# Does C–C repulsion strengthen the poisoning of NH₃ dehydrogenation on Ni(100) if the carbon cannot move?

## Question

I am modelling the first dehydrogenation step of ammonia, $\mathrm{NH_3\to NH_2+H}$, on a Ni(100) surface that carries adsorbed carbon. My model has five premises.

1. The adsorption sites form a square lattice with four nearest neighbours per site. A site is either empty or holds one C atom. The occupied fraction is $\theta$ = 0.40.
2. The step needs two adjacent empty sites, one for each fragment. Its rate is proportional to the number of such pairs, with a rate constant that does not depend on the surroundings of the pair. The coverage of the fragments is taken as zero, and they neither move nor remove carbon.
3. Two C atoms on adjacent sites have an interaction energy $w$, positive if repulsive. I assume $w$ = 50 meV and no interaction at longer range.
4. The carbon is put on the clean surface, one atom at a time, before the ammonia is admitted. Each empty site is equally likely to receive the next atom, whatever its neighbours hold.
5. The atoms stay where they land. To quantify this, I assume that a hop to an adjacent empty site has an attempt frequency $\nu$ = 10¹³ s⁻¹ and a barrier no lower than $E_m$ = 2.0 eV in any surroundings.

The rate is measured at $T_1$ = 450 K and at $T$ = 500 K. Deposition and measurements together last $\tau$ = 3600 s, and the surface is at no time hotter than $T$.

What fraction of the clean-surface rate is left at $T$? Since the atoms repel each other, should I take the probability of an empty pair from the quasi-chemical approximation instead of using $(1-\theta)^2$?

## Answer

For your layer the fraction left is $(1-\theta)^2$ = 0.360, whatever the value of $w$. The quasi-chemical law describes a layer that has reached equilibrium, and using it here gives a wrong result. All numbers below belong to your model with its assumed parameters, and none is a measured property of carbon on nickel.

### Conventions

Take $N$ sites with periodic boundaries, so that there are $2N$ nearest-neighbour pairs and $M=\theta N$ carbon atoms, with $0<\theta<1$. The limit of large $N$ is understood unless a finite $N$ is stated.

Write 1 for an occupied site and 0 for an empty one. Let $P_{ij}$ be the probability that a randomly chosen pair has its first site in state $i$ and its second in state $j$, averaged over repeated preparations of the surface. The two mixed states are equally likely, and I write $P_{10}=P_{01}=x$. Summing over the state of the second site gives

$$P_{11}=\theta-x,\qquad P_{00}=1-\theta-x. \tag{1}$$

By premise 2, the rate $r$ relative to that of the clean surface at the same temperature and ammonia pressure is

$$a=\frac{r(\theta,T)}{r(0,T)}=P_{00}. \tag{2}$$

Equations (1) and (2) make no assumption about how the atoms came to their sites. The remaining task is to find $x$.

### 1. A wrong attempt

**The following attempt is wrong for the layer in the question, and so is the activity at which it arrives.**

**Step A.** Each pair of adjacent C atoms costs $w$. Apart from a constant at fixed coverage, the energy of an arrangement is

$$E=2NwP_{11}=2Nw(\theta-x). \tag{3}$$

**Step B.** The surface is held at temperature $T$, so an arrangement $\mathcal C$ of the $M$ atoms occurs with probability

$$p(\mathcal C)\propto\exp\left[-\frac{E(\mathcal C)}{k_BT}\right]. \tag{4}$$

**Step C.** Count the arrangements with a given $x$ in the quasi-chemical approximation. This takes all sites to have the same mean coverage and distributes the $2N$ pairs independently over the four pair states. By Stirling's formula the logarithm of that count is $-2N\sum_{ij}P_{ij}\ln P_{ij}$, which is largest at $x=\theta(1-\theta)$.

Add a term independent of $x$, chosen so that this maximum equals the logarithm of the total number of arrangements, $-N[\theta\ln\theta+(1-\theta)\ln(1-\theta)]$. The entropy per site $s$ is then given by

$$\frac{s}{k_B}=-2\left[P_{11}\ln P_{11}+2x\ln x+P_{00}\ln P_{00}\right]+3\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]. \tag{5}$$

**Step D.** With the weight (4), the most probable $x$ minimises the free energy per site, $f=2w(\theta-x)-Ts$. Using (1),

$$\frac{\partial f}{\partial x}=-2w+2k_BT\ln\frac{x^2}{P_{11}P_{00}}. \tag{6}$$

The second derivative, $2k_BT\,(1/P_{11}+2/x+1/P_{00})$, is positive, so the zero of (6) is the minimum. It satisfies

$$\frac{P_{11}P_{00}}{x^2}=\eta,\qquad \eta\equiv e^{-w/k_BT}. \tag{7}$$

**Step E.** Inserting (1) into (7) gives the quadratic

$$(1-\eta)x^2-x+\theta(1-\theta)=0, \tag{8}$$

with roots $(1\pm B)/[2(1-\eta)]$, where

$$B=\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/k_BT}\right)}. \tag{9}$$

By (1), $x$ must lie between 0 and the smaller of $\theta$ and $1-\theta$. The root with the plus sign exceeds $1/2$ for repulsion and is negative for attraction, so it is rejected. The other root can be written $x=2\theta(1-\theta)/(1+B)$, which gives

$$P_{00}^{\rm qc}=1-\theta-\frac{2\theta(1-\theta)}{1+B}. \tag{10}$$

At 500 K the inputs give $w/k_BT$ = 1.16, $\eta$ = 0.313, $B$ = 0.584 and $x$ = 0.303.

**Wrong answer:** the poisoned surface keeps a fraction $a$ = 0.297 of the clean rate.

### 2. The symptom

Two limiting checks fail to expose the error. At $w=0$ one has $B=1$, and (10) reduces to $(1-\theta)^2$. At low coverage, (1) gives $P_{00}=1-2\theta+P_{11}$ and (7) gives $P_{11}=\eta\theta^2+O(\theta^3)$, so

$$P_{00}^{\rm qc}=1-2\theta+\eta\theta^2+O(\theta^3). \tag{11}$$

The initial slope of $-2$ is the right one, because an isolated atom blocks four of the $2N$ pairs whether it can move or not.

The check that exposes the error is a change of temperature. **The wrong answer makes the number of empty pairs depend on the measuring temperature, although no atom changes its site.** For one and the same layer, (10) gives 0.2907 at 450 K and 0.2969 at 500 K. But the number of empty pairs is fixed once the positions of the atoms are given, so it cannot change unless atoms move.

Premise 5 puts a bound on that motion. An atom has at most four sites to hop to, and the rate of each hop is at most $\nu e^{-E_m/k_BT}$. The mean number of hops per atom during the whole experiment is therefore at most

$$n=4\nu\tau\,e^{-E_m/k_BT}, \tag{12}$$

which is 0.0010 here.

A hop leaves the pair formed by the old and new sites mixed. It opens at most three empty pairs around the old site and closes at most three around the new one, so it changes their number by at most 3. There are on average no more than $n\theta N$ hops and there are $2N$ pairs, hence

$$|\Delta P_{00}|\le\tfrac32\,\theta n. \tag{13}$$

This bound is 6.0 × 10⁻⁴. The change that (10) predicts between the two temperatures is 0.0063, which is larger by a factor of 10. The attempt thus contradicts premise 5.

The same symptom appears in an Arrhenius plot. Differentiating (8) at fixed coverage, and using $1-2(1-\eta)x=B$, gives $\partial x/\partial\eta=-x^2/B$. With $d\eta/dT=\eta w/k_BT^2$ and $\eta x^2=P_{11}P_{00}$, it follows that

$$\frac{\partial P_{00}^{\rm qc}}{\partial T}=\frac{w}{k_BT^2}\,\frac{P_{11}P_{00}}{B}.$$

Define the apparent activation energy as $k_BT^2\,\partial\ln r/\partial T$ at fixed coverage and pressure. By (2), the carbon then shifts it by

$$\Delta E_{\rm app}=k_BT^2\,\frac{\partial\ln P_{00}^{\rm qc}}{\partial T}=\frac{wP_{11}}{B}, \tag{14}$$

or 8.3 meV at 500 K. A fixed pattern of blocked sites multiplies the rate by a constant, so it cannot shift the slope at all.

At half coverage the contradiction takes a geometric form. There $B=\sqrt\eta$, and

$$P_{00}^{\rm qc}=P_{11}^{\rm qc}=\frac{1}{2\left(1+e^{w/2k_BT}\right)}. \tag{15}$$

For $w>0$ both probabilities tend to zero as $T\to0$. A half-filled square lattice in which every pair is mixed is a checkerboard. The attempt therefore claims that cooling sorts immobile atoms into a checkerboard.

### 3. The faulty line

The faulty line is **Step B, equation (4)**. The temperature of the substrate does not by itself determine the probability of an arrangement of the atoms on it.

After deposition, that probability obeys a master equation with hop rates $W$:

$$\frac{dp(\mathcal C)}{dt}=\sum_{\mathcal C'}\left[W(\mathcal C'\to\mathcal C)\,p(\mathcal C')-W(\mathcal C\to\mathcal C')\,p(\mathcal C)\right]. \tag{16}$$

Suppose that the rates obey detailed balance,

$$\frac{W(\mathcal C\to\mathcal C')}{W(\mathcal C'\to\mathcal C)}=\exp\left[-\frac{E(\mathcal C')-E(\mathcal C)}{k_BT}\right].$$

The weight (4) then makes each bracket in (16) vanish. If hops connect all arrangements, (4) is also the distribution reached at long times.

Detailed balance fixes the ratios of the rates and leaves their common scale free. Let that scale go to zero at a fixed duration of the experiment. The ratios are unchanged, but the right side of (16) vanishes for any $p$, and the layer keeps the distribution with which it was deposited. Step B replaces this initial distribution by the long-time one.

A small example separates this fault from the approximate counting in Step C. Put two atoms on a ring of four sites, which has four pairs and six arrangements. In four arrangements the atoms are adjacent, the energy is $w$, and one of the four pairs is empty. In the other two the atoms are opposite each other, the energy is zero, and no pair is empty. The Boltzmann weight, with all arrangements enumerated, gives

$$P_{00}^{\rm ring,\,eq}=\frac14\cdot\frac{4\eta}{4\eta+2}=\frac{\eta}{4\eta+2}. \tag{17}$$

Now let the atoms land according to premise 4. The second atom has three equally likely sites, two of which are next to the first atom, so

$$P_{00}^{\rm ring,\,landed}=\frac14\cdot\frac23=\frac16. \tag{18}$$

At 500 K equation (17) gives 0.0963, against 0.167 from (18). No pair approximation entered either value, so improving Step C would not remove the fault.

### 4. The mended derivation

Replace (4) by the distribution that the deposition produces. The first atom chooses among $N$ sites, the second among $N-1$, and so on. Each ordered sequence of $M$ distinct sites therefore has probability $(N-M)!/N!$. A given arrangement results from $M!$ such sequences, so

$$p(\mathcal C)=\frac{M!\,(N-M)!}{N!}=\binom NM^{-1}. \tag{19}$$

All arrangements are equally likely, whatever their energy. A chosen pair is empty when all $M$ atoms lie on the other $N-2$ sites, which gives

$$P_{00}=\frac{\binom{N-2}{M}}{\binom NM}=\frac{(N-M)(N-M-1)}{N(N-1)}=(1-\theta)^2-\frac{\theta(1-\theta)}{N-1}. \tag{20}$$

For $N=4$ and $M=2$ this reproduces the $1/6$ of the ring. For large $N$ it gives the **correct answer**,

$$\boxed{a=P_{00}=(1-\theta)^2} \tag{21}$$

which is 0.360 at both measuring temperatures.

From (1), the other pair probabilities are $x=\theta(1-\theta)$ and $P_{11}=\theta^2$. The ratio on the left of (7) is thus 1 instead of $\eta$. The same follows from repairing the attempt directly: a constant weight in Step B removes the term $-2w$ from (6), and Step E then has $B=1$.

The repulsion is still present, and by (3) the layer stores an energy $2w\theta^2$ per site. It drops out of the activity because it affects neither the landing (premise 4) nor the rate constant (premise 2), and because the atoms cannot respond to it afterwards (premise 5).

**Allowing for the rare hops.** A kinetic derivation gives the same result and bounds the effect of a finite hop rate. Let each empty site be filled at a rate $\kappa(t)\ge0$, which is zero once deposition has ended. An empty pair is lost when either of its two sites is filled, so

$$\frac{d(1-\theta)}{dt}=-\kappa(1-\theta),\qquad \frac{dP_{00}}{dt}=-2\kappa P_{00}+J(t). \tag{22}$$

Here $J$ is the contribution of hops, which leave the coverage unchanged. The deviation $\delta=P_{00}-(1-\theta)^2$ starts at zero on the clean surface and obeys $d\delta/dt=-2\kappa\delta+J$. Its solution is

$$\delta(t)=\int_0^t J(t')\exp\left[-2\int_{t'}^{t}\kappa(t'')\,dt''\right]dt'. \tag{23}$$

Without hops, $\delta=0$ and (21) is recovered. With hops, the exponential is at most 1, and the counting that led to (13) limits the integral of $|J|$ to $\tfrac32\theta n$, with $\theta$ the final coverage. The activity in your model therefore lies within 6.0 × 10⁻⁴ of 0.3600.

**The role of the landing rule.** Equation (21) uses premise 4 as well as immobility. Suppose that on the ring a site next to an occupied one is filled $\sigma$ times as fast as the opposite site. The second atom then lands next to the first with probability $2\sigma/(2\sigma+1)$, and $P_{00}=\sigma/(4\sigma+2)$. This has the form of (17), but $\sigma$ is a property of the deposition and does not follow the later measuring temperature. Immobile atoms can thus be correlated, with correlations that are set by how they landed.

**Where the quasi-chemical law belongs.** Keep premises 1 to 3, and replace premises 4 and 5 by the premise that the layer is in equilibrium at the measuring temperature. Step B is then valid, and (9) and (10) are the poisoning law for the two-site step, within the pair counting and uniform mean coverage of Step C. Equation (10) can be rearranged as

$$P_{00}^{\rm qc}=(1-\theta)^2-\theta(1-\theta)\,\frac{1-B}{1+B}. \tag{24}$$

Repulsion gives $B<1$, so it makes the poisoning of an equilibrated layer stronger than that of a random one. The reason is contained in $P_{00}=1-2\theta+P_{11}$: two adjacent atoms share one blocked pair, and repulsion reduces this sharing. Attraction gives $B>1$ and weaker poisoning.

A third history is a layer brought to equilibrium at an annealing temperature $T_a$ and then cooled, with no hops during or after the cooling. It retains the pair probabilities it had at $T_a$, so (9) and (10) apply with $T_a$ in place of $T$. With an assumed $T_a$ = 900 K, the three histories compare as follows at $\theta$ = 0.40 and a measuring temperature of 500 K.

| History of the layer | Temperature in (9) | Activity $a$ | $\Delta E_{\rm app}$ (meV) |
|---|---|---|---|
| Landed at random, immobile | none, $B=1$ | 0.360 | 0 |
| Equilibrated at $T_a$, then immobile | $T_a$ | 0.324 | 0 |
| In equilibrium during the measurement | $T$ | 0.297 | 8.3 |

The annealed layer lies between the other two in activity. It has fewer empty pairs than the random layer and yet shows no shift of the activation energy, so an activity below $(1-\theta)^2$ does not by itself show that the carbon moves during the reaction.

The temperature check of Section 2 is what tells a mobile layer from an immobile one, as the plot of the activity against the measuring temperature shows for the three histories at $\theta$ = 0.40 and $w$ = 50 meV. The two immobile layers give horizontal lines, at 0.360 for random landing and at 0.324 after annealing at 900 K. Only the equilibrium law (10) depends on temperature: on cooling it falls from 0.297 at 500 K towards $1-2\theta$ = 0.200, where no two atoms are adjacent, a rearrangement that your immobile carbon cannot make.

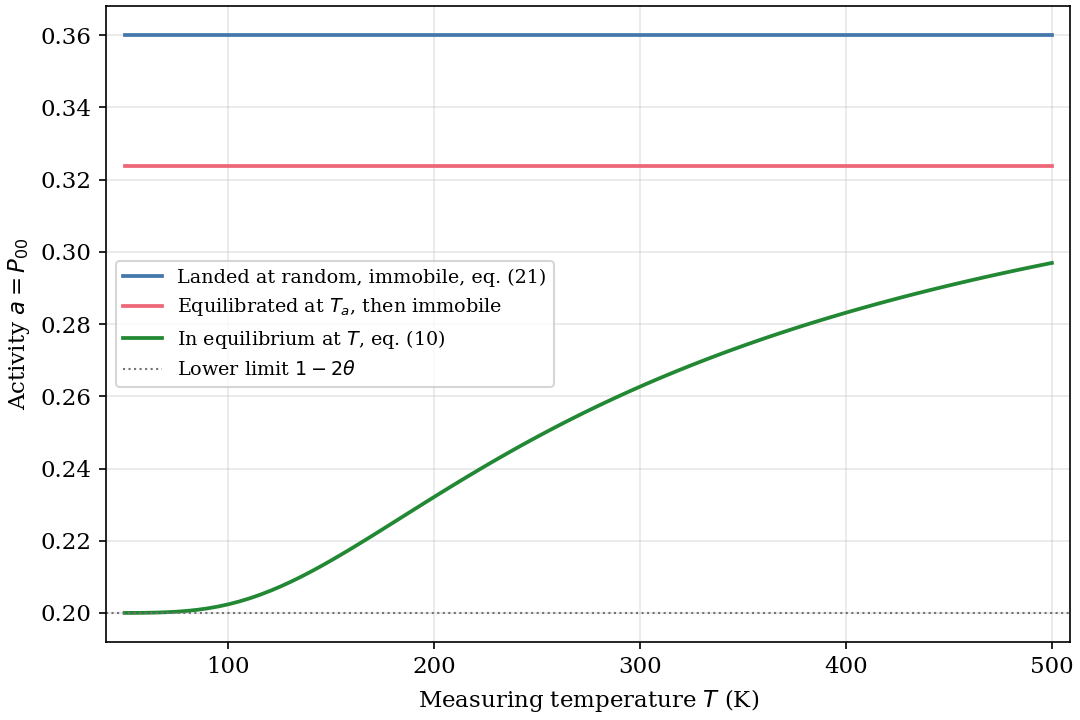

### 5. The size of the error

Let $D$ be the fraction by which the wrong activity falls short of the correct one. From (21) and (24),

$$D=1-\frac{P_{00}^{\rm qc}}{(1-\theta)^2}=\frac{\theta}{1-\theta}\,\frac{1-B}{1+B}. \tag{25}$$

For your model the attempt gives 0.297 instead of 0.360, so **the predicted rate is too low by 17.5 %**. The absolute difference, 0.063, is 110 times the largest shift that hopping can produce. By (13), closing it would take at least 0.11 hops per atom, whereas (12) allows at most 0.0010.

At 500 K and the assumed $w$ = 50 meV, the shortfall grows with coverage over the range tabulated here.

| $\theta$ | Correct, eq. (21) | Wrong, eq. (10) | Shortfall $D$ (%) |
|---|---|---|---|
| 0.10 | 0.810 | 0.804 | 0.8 |
| 0.20 | 0.640 | 0.617 | 3.6 |
| 0.30 | 0.490 | 0.446 | 9.1 |
| 0.40 | 0.360 | 0.297 | 17.5 |
| 0.50 | 0.250 | 0.179 | 28.2 |

At low coverage, (11) gives $D=(1-\eta)\theta^2+O(\theta^3)$, so the error begins at second order in the coverage.

For repulsion and $\theta\le1/2$ the shortfall $D$ has an upper limit that does not involve $w$. Since $P_{11}\ge0$, no arrangement has $P_{00}$ below $1-2\theta$, and hence $D\le\theta^2/(1-\theta)^2$. Equation (25) approaches this limit as $w/k_BT\to\infty$, where $B\to1-2\theta$. At your coverage the limit is 44.4 %.

The sign of the error follows the sign of $w$. For an attraction of the same magnitude, the attempt would give an activity of 0.426, which is too high by 18.4 %. The correct activity would still be 0.360.

The slip also distorts a coverage inferred from a measured activity $a$. Setting $P_{00}=a$ and $P_{11}=1-a-2x$ in (7) gives $\eta x^2+2ax-a(1-a)=0$. Its positive root, inserted in $\theta=1-a-x$, yields

$$\theta^{\rm qc}=1-a-\frac{\sqrt{a^2+\eta a(1-a)}-a}{\eta}, \tag{26}$$

whereas (21) yields $\theta=1-\sqrt a$. Your immobile layer has $a$ = 0.360. Read through (26) at 500 K, this activity would be assigned a coverage of 0.355 instead of 0.40, and the amount of carbon would be underestimated by 11 %.